# How thick is the wetting layer once SiGe islands have formed?

Dear colleague,

For your SiGe film on Si(001), with Ge fraction 0.5, the wetting layer that coexists with large islands has in the model below the thickness

$$h^*=d\,\ln\frac{S}{d\,(w-w_r)} .$$

I derive it twice, first from an energy bound and then from the traffic of adatoms.

## The model and its conventions

A flat film of thickness $h$ has the energy per substrate area

$$f(h)=f_0+S\,e^{-h/d}+w\,h,\qquad S>0,\quad d>0 .$$

The exponential is the wetting potential, with strength $S$ and decay length $d$. The elastic energy density of the flat, coherent film is $w$. The formula is taken to hold down to $h=0$, and $h$ is continuous.

Islands sit on the layer, which continues beneath them with the same thickness and the same $f(h)$. An island stores the energy $w_r$ per volume, and its surface and edge costs are set to zero. Energies are counted from unstrained bulk alloy of the same composition, and this composition is the same in layer and islands. I write $g=w-w_r$ for the elastic energy density that an island saves.

## Route 1: a lower bound on the energy

Let the deposited volume per substrate area be $H$. If the layer keeps $h$, with $0\le h\le H$, the islands hold $H-h$. The total energy per area is

$$E(h)=f(h)+w_r(H-h)=f_0+w_rH+S\,e^{-h/d}+g\,h .$$

For every real $y$ one has $e^{y}\ge 1+y$, with equality only at $y=0$. Choose any reference thickness $t$ and set $y=-(h-t)/d$:

$$S\,e^{-h/d}=S\,e^{-t/d}\,e^{-(h-t)/d}\ \ge\ S\,e^{-t/d}\left[1-\frac{h-t}{d}\right].$$

Inserted in $E(h)$, this gives

$$E(h)\ \ge\ E(t)+(h-t)\left[g-\frac{S}{d}\,e^{-t/d}\right].$$

Now choose $t$ so that the bracket vanishes. For $g>0$ this requires $e^{-t/d}=gd/S$, hence $t=d\ln[S/(gd)]=h^*$. The bound becomes $E(h)\ge E(h^*)$, with equality only at $h=h^*$. If $0<h^*<H$, this is the unique minimum, and layer and islands coexist.

The same bound settles the other cases:

- **Too little material, $g>0$ and $H\le h^*$.** Put $t=H$. The bracket is zero or negative, and so is $h-H$. Thus $E(h)\ge E(H)$: all material stays in the layer.
- **No elastic gain, $g\le0$.** With $t=H$ the bracket is negative, and again all material stays in the layer.
- **Weak wetting, $g>0$ and $S\le gd$.** Put $t=0$. The bracket is zero or positive, so $E(h)\ge E(0)$: all material goes into islands.

Coexistence therefore requires $w>w_r$, a positive logarithm and $H>h^*$. The energy cost of a wrong thickness follows from $S\,e^{-h^*/d}=gd$:

$$E(h)-E(h^*)=g\,d\left(e^{-u}-1+u\right),\qquad u=\frac{h-h^*}{d}.$$

## Route 2: the balance of adatom traffic

Here no total energy is minimised. Layer and islands exchange atoms through one dilute, uniform adatom gas at temperature $T$. The alloy is treated as a single effective species with volume $\Omega$ per atom.

**Energy of an incorporated atom.** Adding one atom to a layer of area $A$ raises $h$ by $\Omega/A$. The energy rises by

$$A\left[f\!\left(h+\frac{\Omega}{A}\right)-f(h)\right]=\Omega w-A\,S\,e^{-h/d}\left(1-e^{-\Omega/(Ad)}\right).$$

For a large area, $A(1-e^{-\Omega/(Ad)})\to\Omega/d$. The energies per atom in layer and island are therefore

$$u_L=\Omega\left(w-\frac{S}{d}\,e^{-h/d}\right),\qquad u_I=\Omega\,w_r .$$

**Adatom densities.** Let an adatom have energy $e_a$ and let there be $n_0$ adatom sites per area. Atoms in layer and island are taken to have the same entropy, which is absorbed in $e_a$. Detailed balance with a dilute gas then gives the densities at which each reservoir neither gains nor loses atoms:

$$n_L=n_0\,e^{(u_L-e_a)/k_BT},\qquad n_I=n_0\,e^{(u_I-e_a)/k_BT}.$$

**Rates.** Let $n$ be the actual adatom density, $K_L$ and $K_I$ the positive capture rates per adatom by layer and islands, and $F$ the deposition flux in atoms per area and time. All deposited atoms arrive as adatoms, and none desorb. A stationary adatom density requires

$$F+K_L(n_L-n)=K_I(n-n_I).$$

Solving for $n$ and inserting it in $\dot h=-\Omega K_L(n_L-n)$ yields

$$\dot h=-\,\Omega\,\frac{K_L}{K_L+K_I}\,\bigl[K_I(n_L-n_I)-F\bigr].$$

**Shutter closed.** With $F=0$ the layer is stationary exactly when $n_L=n_I$, which means $u_L=u_I$:

$$w-\frac{S}{d}\,e^{-h/d}=w_r\quad\Longrightarrow\quad h=d\,\ln\frac{S}{d\,(w-w_r)}=h^* .$$

The quantities $T$, $\Omega$, $n_0$, $e_a$ and both capture rates have dropped out. Since $u_L$ increases with $h$, a layer thicker than $h^*$ feeds the islands and thins, while a thinner one takes atoms from them and thickens. The stationary state is stable.

**Shutter open.** The definition of $h^*$ gives

$$\frac{n_L}{n_I}=\exp\left\{\frac{\Omega g}{k_BT}\left[1-e^{-(h-h^*)/d}\right]\right\}.$$

With $\varphi=F/(K_In_I)$ held fixed, stationarity requires $n_L/n_I=1+\varphi$, so

$$h_F=h^*-d\,\ln\left[1-\frac{k_BT}{\Omega g}\ln(1+\varphi)\right].$$

For $\varphi>0$ this exceeds $h^*$. It exists for $\varphi<e^{\Omega g/k_BT}-1$; at or above that flux, $\dot h>0$ at every thickness.

## Numbers for your film

For a coherent (001) film with equal in-plane strains $\varepsilon$ and normal strain $\varepsilon_z$, the elastic energy density is

$$\tfrac12C_{11}(2\varepsilon^2+\varepsilon_z^2)+C_{12}(\varepsilon^2+2\varepsilon\varepsilon_z).$$

Zero normal stress gives $\varepsilon_z=-2C_{12}\varepsilon/C_{11}$, and hence

$$w=\left(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\right)\varepsilon^2 .$$

I use the compiled values below (temperature not stated) and assume that the alloy constants interpolate linearly in composition.

| Solid | $C_{11}$ (GPa) | $C_{12}$ (GPa) | Source |
|---|---|---|---|
| Si | 165.64 | 63.94 | Oses 2018 |
| Ge | 129 | 48 | Råsander 2015 |

With an assumed strain magnitude of 0.02, $w$ is 0.401 eV/nm³. I further assume that islands store the fraction 0.6 of this density, that $S$ is 1.2 eV/nm², and that $d$ is 0.3 nm. Then $g$ is 0.161 eV/nm³, and

$$h^*=d\,\ln\frac{S}{gd}$$

gives 0.965 nm. If you deposit 3 nm, the islands hold the equivalent of 2.04 nm. These are results of the model with its assumed parameters.

Which layer thickness costs the least energy? The wetting term $S\,e^{-h/d}$, the elastic term $gh$ and their sum, which is $E(h)$ up to a constant, are plotted against $h$ with $S$ fixed at 1.2 eV/nm², $d$ at 0.3 nm and $g$ at 0.161 eV/nm³. The sum is lowest at $h^*$ and rises steeply towards a very thin layer, but only gently towards a thicker one.

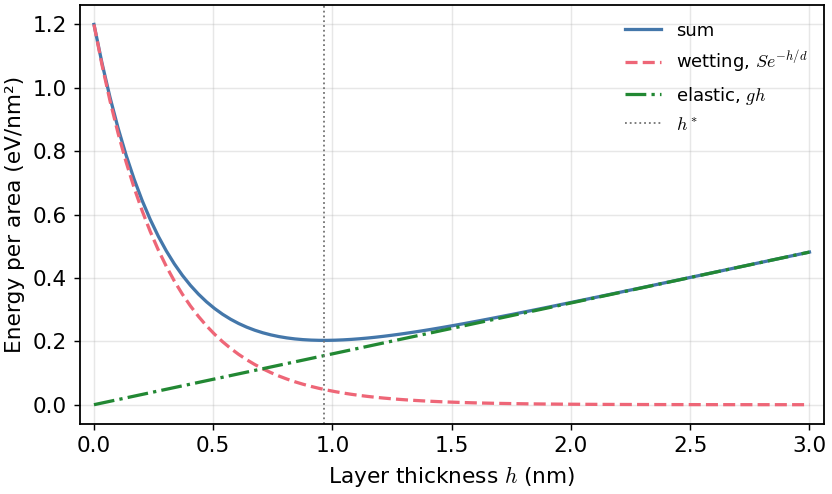

Doubling $S$, or halving $g$, adds $d\ln2$, here 0.208 nm. The decay length acts differently: $\partial h^*/\partial d=\ln[S/(gd)]-1$, which is 2.22 here.

For growth at 900 K, assume an atomic volume of 0.02 nm³ and a flux ratio $\varphi$ of 0.02. The stationary layer is then 1.16 nm thick while the shutter is open. A stationary layer exists for $\varphi$ below the bound $e^{\Omega g/k_BT}-1$, here 0.0423. After the shutter closes, the layer relaxes towards $h^*$ by feeding the islands.

## What each route assumes

Both routes use the same $f(h)$, fixed composition, a continuous thickness, and islands that neither strain the layer nor pay for surface.

**Route 1** assumes a fixed amount of film and a state of lowest energy. It needs no temperature, mobility or atomic volume. It compares all thicknesses at once, and so also decides whether islands belong to the lowest state.

**Route 2** assumes islands that already exist, detailed balance, equal entropies in the two reservoirs, and a shared adatom gas. It needs no fixed $H$ and no minimum principle, and it supplies the direction of transport and the effect of the flux.

The two routes also read "large islands" differently. Give an island of fixed shape and volume $v$ the energy $w_rv+\Gamma v^{2/3}$, where $\Gamma$ measures its surface cost. In Route 1, with $v$ fixed and the number of islands free, $w_r$ is replaced by the mean energy density $w_r+\Gamma v^{-1/3}$. In Route 2 an atom joins an existing island with $v\gg\Omega$, and $w_r$ is replaced by the marginal value $w_r+\tfrac23\Gamma v^{-1/3}$. Both tend to $w_r$ as $v\to\infty$, and there the two routes give the same $h^*$.